# Appendix: Truncation laws of approximations A and B

## 1. Premises and notation

Atomic units are used, and $a\sim b$ means that $a/b\to1$ as the angular momentum $l$, or its cutoff $L$, tends to infinity. The derivation rests on four premises.

1. **Reference pair.** Two electrons in the field of a nucleus of charge $Z$ occupy one real, normalised s orbital $\varphi$. The spatial function of this singlet S pair is $\Phi=\varphi(r_1)\varphi(r_2)$. The orbital is continuous, and it and its gradient are bounded by a constant times $e^{-\kappa r}$ with $\kappa>0$. We write $\rho=\varphi^2$ and $\langle O\rangle=\langle\Phi|O|\Phi\rangle$.
2. **Hartree–Fock equation.** The orbital satisfies $F\varphi=\varepsilon\varphi$ with $F=-\tfrac12\nabla^2-Z/r+2v-K$.
3. **Basis.** The one-electron basis is radially complete for every $l\le L$ and contains no function with $l>L$. The same basis serves for the resolution of the identity.
4. **Correlation factor.** The factor is the interelectronic distance $r_{12}$.

The Coulomb potential and the exchange operator in premise 2 are

$$
v(r_1)=\int\frac{\rho(r_3)}{r_{13}}\,d^3r_3,\qquad
(K\chi)(\mathbf r_1)=\varphi(r_1)\int\frac{\varphi(r_3)\chi(\mathbf r_3)}{r_{13}}\,d^3r_3 .
\tag{1}
$$

Hence $K\varphi=v\varphi$, and $v$ is positive, bounded and continuous. A subscript on $F$ or $K$ names the electron on which it acts, and $\hat T=-\tfrac12(\nabla_1^2+\nabla_2^2)$.

Let $\hat P_l$ project electron 1 onto angular momentum $l$. Applied to a function of $r_1$, $r_2$ and the angle $\theta$ between the two position vectors, it selects the term containing the Legendre polynomial $P_l(\cos\theta)$. By the addition theorem of spherical harmonics, the corresponding projector for electron 2 selects the same term. On such functions the projector onto products of basis functions and its complement are therefore

$$
\hat P=\sum_{l\le L}\hat P_l,\qquad \hat Q=1-\hat P=\sum_{l>L}\hat P_l .
\tag{2}
$$

The operators $\hat T$, $F_i$ and $K_i$ are invariant under rotations of either electron, so they commute with every $\hat P_l$.

## 2. The pair functional and the two approximations

With $G=F_1+F_2-2\varepsilon$, the second-order pair energy is the stationary value of the Hylleraas functional

$$
\langle\psi|G|\psi\rangle+2\langle\psi|r_{12}^{-1}|\Phi\rangle
$$

over functions $\psi$ that are orthogonal to $\varphi$ in each electron. Take $\psi=\psi_P+c\,\hat Qr_{12}\Phi$, where $\psi_P$ is an orbital expansion in the range of $\hat P$ that obeys this constraint. The second term contains no s component and obeys it as well. Because $G$ commutes with $\hat P$ and $\hat P\hat Q=0$, there is no cross term. The explicitly correlated term thus adds to the functional

$$
E(c)=c^2B+2cV,\qquad
B=\langle r_{12}\hat QG\hat Qr_{12}\rangle,\qquad
V=\langle r_{12}\hat Qr_{12}^{-1}\rangle .
\tag{3}
$$

Premise 2 gives $G\Phi=0$, so $Gr_{12}\Phi=[G,r_{12}]\Phi$. The local potentials commute with $r_{12}$, and $K_1$ and $K_2$ contribute equally because $\Phi$ is symmetric. Therefore

$$
B=\langle r_{12}\hat Q[\hat T,r_{12}]\rangle-2\langle r_{12}\hat Q[K_1,r_{12}]\rangle .
\tag{4}
$$

For a real multiplicative function $\chi$ the product rule gives $\Phi[\hat T,\chi]\Phi=-\tfrac12\sum_i\nabla_i\cdot(\Phi^2\nabla_i\chi)$. Multiplication by $\chi$ and integration by parts yield

$$
\langle\chi[\hat T,\chi]\rangle=\tfrac12\langle|\nabla_1\chi|^2+|\nabla_2\chi|^2\rangle .
\tag{5}
$$

For $\chi=r_{12}$ the right side is 1. The first term of Eq. (4) is then $1-\langle r_{12}\hat P[\hat T,r_{12}]\rangle$, and likewise $V=1-\langle r_{12}\hat Pr_{12}^{-1}\rangle$. Both are built from two-electron integrals over the basis, and both approximations leave them unchanged.

The exchange term of Eq. (4) has four parts:

$$
\langle r_{12}\hat Q[K_1,r_{12}]\rangle
=\langle r_{12}K_1r_{12}\rangle-\langle r_{12}\hat PK_1r_{12}\rangle
-\langle r_{12}^2K_1\rangle+\langle r_{12}\hat Pr_{12}K_1\rangle .
\tag{6}
$$

By Eq. (1), the first part is the three-electron integral of $\rho(r_1)\rho(r_2)\rho(r_3)\,r_{12}r_{13}^{-1}r_{32}$. The third reduces to two-electron integrals over $r_{12}^2$, since $K_1\Phi=v(r_1)\Phi$ lies in the range of $\hat P$. The two approximations are defined by their treatment of these parts.

- **Approximation A** inserts $\hat P$ after the first factor $r_{12}$ in both the first and the third part. The four parts then cancel in pairs, which amounts to dropping the exchange commutator from Eq. (4).
- **Approximation B** inserts $\hat P$ in the first part and keeps the third as it stands. The first two parts cancel and the last two remain.

To find what each insertion discards, define the partial-wave increments

$$
\begin{aligned}
N_l&=\langle r_{12}\hat P_lr_{12}\rangle, &
Y_l&=\langle r_{12}\hat P_lr_{12}K_1\rangle, &
X_l&=\langle r_{12}K_1\hat P_lr_{12}\rangle,\\
V_l&=\langle r_{12}\hat P_lr_{12}^{-1}\rangle, &
T_l&=\langle r_{12}\hat P_l[\hat T,r_{12}]\rangle . &&
\end{aligned}
\tag{7}
$$

Equations (2), (4) and (6) give $V=\sum_{l>L}V_l$ and

$$
B=\sum_{l>L}(T_l+2Y_l-2X_l),\qquad
B^{\mathrm A}=\sum_{l>L}T_l,\qquad
B^{\mathrm B}=\sum_{l>L}(T_l+2Y_l).
$$

The truncation errors are consequently

$$
B^{\mathrm A}-B=2\sum_{l>L}(X_l-Y_l),\qquad
B^{\mathrm B}-B=2\sum_{l>L}X_l .
\tag{8}
$$

## 3. Partial waves of the correlation factor

Let $r_<$ and $r_>$ be the smaller and the larger of $r_1$ and $r_2$, and put $q=r_</r_>$. The Laplace expansion is $r_{12}^{-1}=r_>^{-1}\sum_kq^kP_k(\cos\theta)$. Multiply it by $r_{12}^2=r_>^2(1+q^2-2q\cos\theta)$ and use the recurrence $(2k+1)\cos\theta\,P_k=(k+1)P_{k+1}+kP_{k-1}$. The result is $r_{12}=\sum_lf_lP_l(\cos\theta)$ with

$$
f_l=r_>q^l\left[1+q^2-\frac{2l}{2l-1}-\frac{2(l+1)}{2l+3}q^2\right]
=r_>\left[\frac{q^{l+2}}{2l+3}-\frac{q^l}{2l-1}\right].
\tag{9}
$$

Introduce the variables

$$
\lambda=l+\tfrac12,\qquad u_i=\ln r_i,\qquad s=u_1-u_2,
$$

for which $q=e^{-|s|}$ and $r_>=\sqrt{r_1r_2}\,e^{|s|/2}$. The Laplace coefficient becomes $(r_1r_2)^{-1/2}e^{-\lambda|s|}$. Equation (9) becomes $f_l=\sqrt{r_1r_2}\,h(s)$, where

$$
h(s)=\frac{e^{-(\lambda+1)|s|}}{2(\lambda+1)}-\frac{e^{-(\lambda-1)|s|}}{2(\lambda-1)}
=-e^{-\lambda|s|}\,\frac{\cosh s+\lambda\sinh|s|}{\lambda^2-1}.
\tag{10}
$$

Differentiation gives $h'(s)=e^{-\lambda|s|}\sinh s$. Setting $s=x/\lambda$ and letting $\lambda\to\infty$ at fixed $x$, we obtain

$$
\lambda^2h(x/\lambda)\to-g(x),\qquad
\lambda h'(x/\lambda)\to xe^{-|x|},\qquad
g(x)=(1+|x|)\,e^{-|x|}.
\tag{11}
$$

To take these limits under an integral sign we need bounds independent of $\lambda$. For $t\ge0$ one has $\cosh t\le e^t$ and $\sinh t\le te^t$. For $\lambda\ge2$ it follows that

$$
\lambda^2|h(x/\lambda)|\le\tfrac43(1+|x|)\,e^{-|x|/2},\qquad
\lambda|h'(x/\lambda)|\le|x|\,e^{-|x|/2}.
\tag{12}
$$

## 4. The two-electron increments

The angular integral of $P_l(\cos\theta)^2$ over both electrons is $16\pi^2/(2l+1)=8\pi^2/\lambda$, and each radial measure is $r^2dr=r^3du$. The orbital enters through

$$
D_n(u)=e^{nu}\rho(e^u),\qquad
C_{mn}(s)=\int_{-\infty}^{\infty}D_m(u+s)\,D_n(u)\,du .
$$

Let $C^v_{44}$ denote $C_{44}$ with the additional factor $v(e^{u+s})$ in the integrand. Inserting Eq. (10) in Eq. (7), with all $s$ integrals taken over the real line, gives

$$
\begin{aligned}
N_l&=\frac{8\pi^2}{\lambda}\int h^2\,C_{44}\,ds, &
Y_l&=\frac{8\pi^2}{\lambda}\int h^2\,C^v_{44}\,ds,\\
V_l&=\frac{8\pi^2}{\lambda}\int h\,e^{-\lambda|s|}\,C_{33}\,ds, &
T_l&=\frac{8\pi^2}{\lambda}\int\Big[\big(h'+\tfrac12h\big)^2+\big(\lambda^2-\tfrac14\big)h^2\Big]C_{24}\,ds .
\end{aligned}
\tag{13}
$$

For the last of these, note that $\Phi$ and $\hat T\Phi$ are independent of the angles. Hence $T_l=\langle\chi[\hat T,\chi]\rangle$ with $\chi=f_lP_l$, and Eq. (5) applies, with equal contributions from the two electrons. The radial derivative is $\partial f_l/\partial r_1=\sqrt{r_2/r_1}\,(h'+\tfrac12h)$. The angular gradient supplies $l(l+1)f_l^2/r_1^2$, and $l(l+1)=\lambda^2-\tfrac14$.

By premise 1, each $D_n$ with $n>0$ is bounded, continuous and integrable. The functions $C_{mn}$ and $C^v_{44}$ are therefore bounded and continuous. At $s=0$ they are moments of the pair function on the line $r_1=r_2=r$, where $\Phi(r,r)^2=\rho^2$:

$$
\begin{aligned}
C_{33}(0)=C_{24}(0)&=M_5=\int_0^\infty r^5\,\Phi(r,r)^2\,dr,\\
C_{44}(0)&=M_7=\int_0^\infty r^7\,\Phi(r,r)^2\,dr,\\
C^v_{44}(0)&=M_v=\int_0^\infty r^7\,v(r)\,\Phi(r,r)^2\,dr .
\end{aligned}
\tag{14}
$$

Now substitute $s=x/\lambda$ in Eq. (13). The bounds (12) permit the use of the dominated convergence theorem, which replaces $h$ and $h'$ by their limits (11) and each $C$ by its value at zero. The remaining integrals over the real line follow from $\int_0^\infty x^ne^{-2x}dx=n!/2^{n+1}$:

$$
\int g^2\,dx=\tfrac52,\qquad
\int g\,e^{-|x|}\,dx=\tfrac32,\qquad
\int\big(x^2e^{-2|x|}+g^2\big)\,dx=3 .
$$

In $N_l$ and $Y_l$ the angular integral supplies $\lambda^{-1}$, the measure $ds$ another $\lambda^{-1}$, and $h^2$ the factor $\lambda^{-4}$. Thus

$$
\boxed{\;N_l\sim\frac{20\pi^2}{(l+\frac12)^6}\int_0^\infty r^7\,\Phi(r,r)^2\,dr,\qquad
Y_l\sim\frac{20\pi^2M_v}{(l+\frac12)^6}\;}
\tag{15}
$$

The increment $Y_l$ obeys the law of the norm increment $N_l$ with the additional weight $v$, because $K_1$ acts on the s orbital before $r_{12}$ is applied. In $V_l$ and $T_l$ the integrands are of order $\lambda^{-2}$, so

$$
V_l\sim-12\pi^2M_5\,\lambda^{-4},\qquad T_l\sim24\pi^2M_5\,\lambda^{-4}.
\tag{16}
$$

## 5. The three-electron increment

In $X_l$ the exchange operator acts on a function of angular momentum $l$. Since $K_1$ commutes with the projector, $X_l$ is the expectation value of $K_1$ in the function $\hat P_lr_{12}\Phi$. With $\theta_{ij}$ the angle between $\mathbf r_i$ and $\mathbf r_j$, Eq. (1) gives

$$
X_l=\int\rho(r_1)\rho(r_2)\rho(r_3)\,
\frac{f_l(r_1,r_2)P_l(\cos\theta_{12})\;f_l(r_3,r_2)P_l(\cos\theta_{32})}{r_{13}}\,
d^3r_1\,d^3r_2\,d^3r_3 .
\tag{17}
$$

At fixed $\mathbf r_2$ this is the Coulomb integral of a real, nonzero charge distribution with itself. The Coulomb kernel is positive definite, so $X_l>0$ for every $l$.

Expand $r_{13}^{-1}$ in Legendre polynomials. Two applications of the addition theorem give

$$
\int P_l(\cos\theta_{12})P_k(\cos\theta_{13})P_l(\cos\theta_{32})\,d\Omega_1d\Omega_2d\Omega_3
=\frac{(4\pi)^3}{(2l+1)^2}\,\delta_{kl}=\frac{16\pi^3}{\lambda^2}\,\delta_{kl}.
$$

Put $s'=u_3-u_2$. The two factors $f_l$ carry $r_2\sqrt{r_1r_3}$, the Laplace coefficient carries $(r_1r_3)^{-1/2}$, and the measures carry $(r_1r_2r_3)^3$. Their product is $r_1^3r_3^3r_2^4$, so

$$
\begin{aligned}
X_l&=\frac{16\pi^3}{\lambda^2}\iint h(s)\,e^{-\lambda|s-s'|}\,h(s')\,W(s,s')\,ds\,ds',\\
W(s,s')&=\int_{-\infty}^{\infty}D_3(u+s)\,D_3(u+s')\,D_4(u)\,du .
\end{aligned}
\tag{18}
$$

The function $W$ is bounded and continuous for the same reason as $C_{mn}$, and

$$
W(0,0)=M_x=\int_0^\infty r^9\,\varphi(r)^2\,\Phi(r,r)^2\,dr .
\tag{19}
$$

Substitute $s=x/\lambda$ and $s'=x'/\lambda$. The exponential kernel is at most 1, so Eq. (12) again provides an integrable bound, and

$$
\lambda^8X_l\to16\pi^3M_x\iint g(x)\,e^{-|x-x'|}\,g(x')\,dx\,dx' .
$$

For $x\ge0$, split the inner integral at $x'=0$ and $x'=x$. The three pieces give

$$
\int e^{-|x-x'|}g(x')\,dx'
=e^{-x}\Big[\tfrac34+\big(x+\tfrac12x^2\big)+\big(\tfrac34+\tfrac12x\big)\Big]
=\tfrac12(3+3x+x^2)\,e^{-x}.
$$

This convolution is even in $x$, so the double integral equals

$$
\int_0^\infty(1+x)(3+3x+x^2)\,e^{-2x}\,dx=\tfrac32+\tfrac32+1+\tfrac38=\tfrac{35}{8}.
$$

We arrive at

$$
\boxed{\;X_l\sim\frac{70\pi^3}{(l+\frac12)^8}\int_0^\infty r^9\,\varphi(r)^2\,\Phi(r,r)^2\,dr\;}
\tag{20}
$$

The two additional powers of $1/\lambda$ relative to $Y_l$ come from the additional angular integration and from the additional radial integration, whose kernel has width $1/\lambda$.

The proofs of Eqs. (15) and (20) do not use premise 2, so these laws also hold for the $1s^2$ pair with $\varphi=(\zeta^3/\pi)^{1/2}e^{-\zeta r}$. There $M_7=7!/(4^8\pi^2\zeta^2)$ and $M_x=9!/(6^{10}\pi^3\zeta)$, which gives

$$
N_l\sim\frac{1575}{1024\,\zeta^2}\,(l+\tfrac12)^{-6},\qquad
X_l\sim\frac{1225}{2916\,\zeta}\,(l+\tfrac12)^{-8}.
$$

## 6. Summation over the omitted partial waves

For $n>1$ the function $\lambda^{-n}$ is decreasing and integrable at infinity. Its sum over $l>L$ therefore lies between its integrals from $L+\tfrac32$ and from $L+\tfrac12$ to infinity. Both integrals are asymptotic to the one that starts at $L+1$, so

$$
\sum_{l>L}(l+\tfrac12)^{-n}\sim\frac{(L+1)^{1-n}}{n-1}.
\tag{21}
$$

If the ratio of two such series of fixed sign tends to 1 term by term, the ratio of their tails also tends to 1. Equation (21) can thus be applied to Eqs. (15), (16) and (20). Since $X_l/Y_l\to0$, the error of approximation A in Eq. (8) is governed by $Y_l$, whereas that of approximation B consists of the $X_l$:

$$
\boxed{\;B^{\mathrm A}-B\sim-\frac{8\pi^2M_v}{(L+1)^5},\qquad
B^{\mathrm B}-B\sim\frac{20\pi^3M_x}{(L+1)^7}\;}
\tag{22}
$$

The same summation gives

$$
B\sim B^{\mathrm A}\sim B^{\mathrm B}\sim\frac{8\pi^2M_5}{(L+1)^3},\qquad
V\sim-\frac{4\pi^2M_5}{(L+1)^3}.
$$

For large $L$, Eq. (3) therefore has a minimum at $c=-V/B$, and this amplitude tends to $\tfrac12$, the value in Kato's cusp condition for a singlet pair. The minimum is

$$
E=-\frac{V^2}{B}\sim-\frac{2\pi^2M_5}{(L+1)^3}.
\tag{23}
$$

With the optimised amplitude, the energy error of an approximation is counted from this value. If $B$ is replaced by $\tilde B$, which stands for $B^{\mathrm A}$ or $B^{\mathrm B}$, the minimum changes by

$$
\Delta E=\frac{V^2}{B\tilde B}\,(\tilde B-B)\sim\tfrac14(\tilde B-B).
$$

If the amplitude is instead fixed at $c=\tfrac12$, the error is counted from $E(\tfrac12)=\tfrac14B+V$, and Eq. (3) gives $\Delta E=\tfrac14(\tilde B-B)$ directly. For either choice, each with its own reference energy, premises 1 to 4 give

$$
\boxed{\;\Delta E^{\mathrm A}\sim-\frac{2\pi^2M_v}{(L+1)^5},\qquad
\Delta E^{\mathrm B}\sim\frac{5\pi^3M_x}{(L+1)^7}\;}
\tag{24}
$$

Relative to the correction (23), the errors fall as $(L+1)^{-2}$ and $(L+1)^{-4}$. Approximation A lowers the energy for sufficiently large $L$, because $M_v>0$. Approximation B raises $E(c)$ for every $L$ and every $c\ne0$, because each $X_l$ is positive.

## 7. Numerical illustration: the hydride ion

For H⁻, with $Z=1$, we represent the Hartree–Fock orbital by

$$
\varphi(r)=\frac{1}{\sqrt{4\pi}}\sum_{k=0}^{4}d_k\,e^{-\zeta_kr},\qquad \zeta_k=\zeta_0\beta^k,
$$

with the assumed parameters $\zeta_0$ = 0.3 and $\beta$ = 1.6. All numbers below belong to this expansion and are in atomic units.

With $a=\zeta_j+\zeta_k$, the overlap matrix has the elements $2/a^3$ and the one-electron Hamiltonian has the elements $\zeta_j\zeta_k/a^3-1/a^2$. The Coulomb integral between two products with exponent sums $a$ and $b$ is $2(a^2+3ab+b^2)/[a^2b^2(a+b)^3]$. The self-consistent solution of the Roothaan equations has the coefficients $d_0,\dots,d_4$ = 0.04892, 0.3056, 0.3088, 0.5774, 0.1555. Its orbital energy is -0.0462 hartree and its total energy is -0.4879 hartree.

Quadrature of Eqs. (14) and (19) gives the coefficients of the laws (15) and (20):

- $20\pi^2M_7$ = 3.53 for $N_l$,
- $20\pi^2M_v$ = 1.01 for $Y_l$,
- $70\pi^3M_x$ = 0.464 for $X_l$.

The table lists the two exchange increments, evaluated at finite $l$ from the integrals (13) and (18), and their ratios to the asymptotic laws.

| $l$ | $Y_l$ | ratio to Eq. (15) | $X_l$ | ratio to Eq. (20) |
|---|---|---|---|---|
| 2 | 0.00586 | 1.411 | 4.02 × 10⁻⁴ | 1.324 |
| 4 | 1.35 × 10⁻⁴ | 1.106 | 2.99 × 10⁻⁶ | 1.084 |
| 8 | 2.77 × 10⁻⁶ | 1.028 | 1.74 × 10⁻⁸ | 1.022 |
| 16 | 5.06 × 10⁻⁸ | 1.007 | 8.49 × 10⁻¹¹ | 1.006 |
| 32 | 8.62 × 10⁻¹⁰ | 1.002 | 3.73 × 10⁻¹³ | 1.001 |

At $l=32$ both ratios are within one per cent of unity.

The energy coefficients in Eqs. (23) and (24) are $2\pi^2M_5$ = 0.0494, $2\pi^2M_v$ = 0.101 and $5\pi^3M_x$ = 0.0331. For a basis complete through f functions, $L=3$, the leading term of the explicitly correlated correction is −7.71 × 10⁻⁴ hartree. The leading error term is −9.90 × 10⁻⁵ hartree in approximation A and 2.02 × 10⁻⁶ hartree in approximation B. The ratio of the magnitudes of these two error terms is 3.06 times $(L+1)^2$, which is 49.0 at $L=3$ and 150 at $L=6$.

The plot below shows the magnitudes of the leading terms (23) and (24) for H⁻ against $L+1$, with the three energy coefficients just given and with $L=3$ marked. On logarithmic axes these asymptotic laws are straight lines of slope $-3$ for the correction, $-5$ for the error of approximation A and $-7$ for that of approximation B. Both errors thus fall faster than the correction itself, and the advantage of B over A grows with the cutoff.

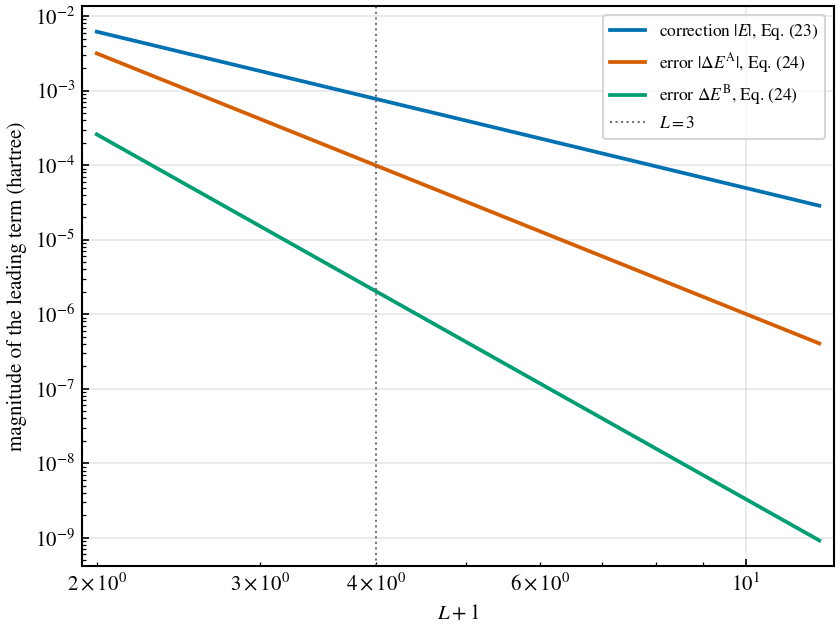

